# Compensating charge of GaAs(001): response to changed conditions

## Question

A GaAs(001) slab ends in an As layer. Treat it as a stack of charged planes with formal charges of assumed magnitude 3$\,e$, positive on Ga and negative on As, and an assumed lattice parameter $a=$ 0.57 nm. Find the charge that removes the macroscopic field. Then predict the sign and size of the effect when one condition is changed at a time:

- **(a)** the outermost As layer alone moves inward by 0.01 nm;
- **(b)** throughout the crystal, each spacing of the outermost kind widens by $u=$ 0.002 nm and each spacing of the other kind narrows by $u$;
- **(c)** the surface is (111) instead of (001), still ending in As;
- **(d)** the As atoms of the outer layer pair into dimers;
- **(e)** the compensating charge falls short by a fraction $\eta=$ 0.01.

## Solution

### Conventions and the governing result

The axis $z$ points from the As face into the crystal, and $e>0$. Charges are averages over each plane. The slab is neutral as a whole, and the field in the vacuum on both sides is zero.

Bulk layers carry $\sigma,-\sigma,\sigma,\dots$, with $\sigma<0$ for As. The spacings alternate as $R_1,R_2,R_1,\dots$, starting with $R_1$ at the surface. Let the outer layer carry $\sigma_0=\sigma-\delta$, where $\delta$ is the charge taken away from it. The opposite face carries the balancing change.

By Gauss's law the field is $(\sigma-\delta)/\varepsilon_0$ in each $R_1$ gap and $-\delta/\varepsilon_0$ in each $R_2$ gap. The mean over one period is

$$\bar E=\frac{(\sigma-\delta)R_1-\delta R_2}{\varepsilon_0(R_1+R_2)}=\frac{1}{\varepsilon_0}\left(\sigma f-\delta\right),\qquad f=\frac{R_1}{R_1+R_2}.$$

Hence $\bar E=0$ if and only if $\delta=f\sigma$.

**Reference case.** For (001), $R_1=R_2=a/4$, so $f=1/2$. A layer has one ion per area $a^2/2$, which gives $\sigma=-6e/a^2$ and

$$\delta_0=\frac{\sigma}{2}=-\frac{3e}{a^2}.$$

Its magnitude is 1.48 C/m², or $3e/2$ per surface site. The outer layer keeps the other half of its charge.

The plot below shows the potential through the first four periods of the (001) slab, for fixed, unscreened formal charges and $a=$ 0.57 nm. Without compensation it climbs by 47.6 V in every period. With $\delta=\delta_0$ it still oscillates between the layers but returns to zero after each period, so no macroscopic field remains.

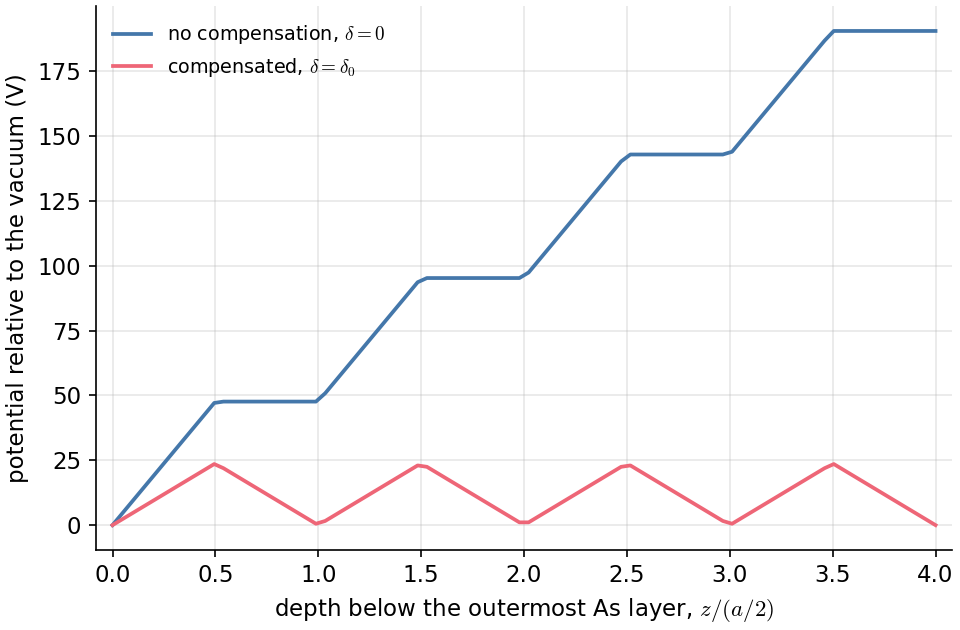

### (a) The outermost layer moves inward

**Reasoning.** The field deep inside depends on the charge in front of a gap, not on the distance to that charge. The bulk spacings are unchanged, so $f$ and the required $\delta$ are unchanged. The first gap is shorter, however, so the potential step across it changes.

**Calculation.** With $\delta=\delta_0$, the field in the first gap is $\sigma/(2\varepsilon_0)$, which is negative. The potential therefore rises on going inward. Shortening the gap by $w$ changes the interior potential, relative to the vacuum, by

$$\Delta\phi=\frac{\sigma w}{2\varepsilon_0}=-\frac{3ew}{\varepsilon_0a^2}.$$

For fixed, unscreened charges this is $-$1.67 V. The compensating charge changes by zero.

### (b) The two sublattices shift throughout the crystal

**Reasoning.** The fields in the two kinds of gap have opposite signs. Widening the $R_1$ gaps gives more weight to the field of the outer layer. That layer must become weaker, so more compensation is needed.

**Calculation.** The period stays $a/2$, and

$$f=\frac{a/4+u}{a/2}=\frac12+\frac{2u}{a}.$$

With the formal charges held fixed, the magnitude of the compensating charge per site rises by $6ue/a=$ 0.0211$\,e$. Reversing the shift reverses the sign. The contrast with (a) is that here every bulk period changes.

### (c) The surface is (111)

**Reasoning.** The (111) spacings are unequal, in the ratio 1:3. If the short spacing is outermost, $f$ falls from 1/2 to 1/4. The ions are packed more densely in each layer, which offsets part of this fall. If the long spacing is outermost, both changes raise the required charge.

**Calculation.** Projecting the Ga–As vector $a(1,1,1)/4$ on the normal gives the long spacing $\sqrt3a/4$. Planes of one kind repeat after $a/\sqrt3$, so the short spacing is

$$\frac{a}{\sqrt3}-\frac{\sqrt3a}{4}=\frac{\sqrt3a}{12}.$$

There are $4/(\sqrt3a^2)$ ions per area in a layer, against $2/a^2$ on (001). Thus

$$\left|\delta_{\rm short}\right|=\frac14\cdot\frac{12e}{\sqrt3a^2}=\frac{\sqrt3e}{a^2},\qquad \left|\delta_{\rm long}\right|=\frac34\cdot\frac{12e}{\sqrt3a^2}=\frac{3\sqrt3e}{a^2}.$$

Relative to (001), the charge per area is multiplied by $1/\sqrt3$ for the short ending and by $\sqrt3$ for the long one. The values are 0.854 C/m² and 2.56 C/m².

### (d) The outer As atoms form dimers

**Reasoning.** Let the outer charge be set by the fraction $\theta$ of occupied As sites, all with closed shells. An unpaired As has its five valence electrons and three more, hence charge $-3e$. In a dimer, two electrons are shared by two atoms. Assigning one to each leaves seven electrons per atom and a charge of $-2e$. The bulk is unchanged, so the required layer charge is unchanged. Each atom supplies less of it, so the coverage must rise.

**Calculation.** The outer layer must carry $-3e/a^2$. Without dimers,

$$-\frac{6e\theta}{a^2}=-\frac{3e}{a^2}\quad\Rightarrow\quad\theta=\frac12.$$

With dimers,

$$-\frac{4e\theta}{a^2}=-\frac{3e}{a^2}\quad\Rightarrow\quad\theta=\frac34.$$

For $k$ dimers on $n$ sites, $2k/n=3/4$ requires $n=8k/3$. The smallest cell with whole dimers therefore has eight sites, with three dimers and one missing pair.

### (e) The compensation is incomplete

**Reasoning.** Too little negative charge has been taken from the As face, so an excess of negative charge remains there. The field points toward that face, against $z$. The voltage across the slab grows in proportion to its thickness, so a larger shortage reaches a given voltage in a thinner slab.

**Calculation.** Put $\delta=(1-\eta)\sigma/2$. The uncancelled charge is $\sigma f-\delta=\eta\sigma/2$. Let the crystal respond linearly with polarisation $P=\varepsilon_0(\varepsilon_r-1)\bar E$. Its bound charge at the As face is $-P$, so $\varepsilon_0\bar E=\eta\sigma/2-P$ and

$$\bar E=\frac{\eta\sigma}{2\varepsilon_0\varepsilon_r}=-\frac{3\eta e}{\varepsilon_0\varepsilon_ra^2}.$$

Take $\varepsilon_r=$ 12.87 (300 K, compiled value, Rakita 2019) and the gap $E_g=$ 1.42 eV (300 K, compiled value, Wing 2021). The field magnitude is 130 MV/m. The potential energy of an electron differs by $E_g$ between the faces at the thickness

$$d=\frac{E_g}{e|\bar E|}=\frac{\varepsilon_0\varepsilon_ra^2E_g}{3\eta e^2},$$

which is 10.9 nm in this model. With uniformly tilted bulk bands, the valence-band edge at the As face then reaches the conduction-band edge at the opposite face. Doubling $\eta$ halves $d$.

### Summary

The second column gives the charge per area needed for zero field, divided by its (001) reference value.

| Change | Required charge, relative | Further effect |
|---|---|---|
| (a) outermost layer inward | 1 | interior potential falls |
| (b) sublattice shift | 1.014 | outer layer keeps less charge |
| (c) (111), short spacing outermost | $1/\sqrt3$ | fraction 1/4 |
| (c) (111), long spacing outermost | $\sqrt3$ | fraction 3/4 |
| (d) As dimers | 1 | coverage rises from 1/2 to 3/4 |
| (e) shortage $\eta$ | 1 | field toward the As face |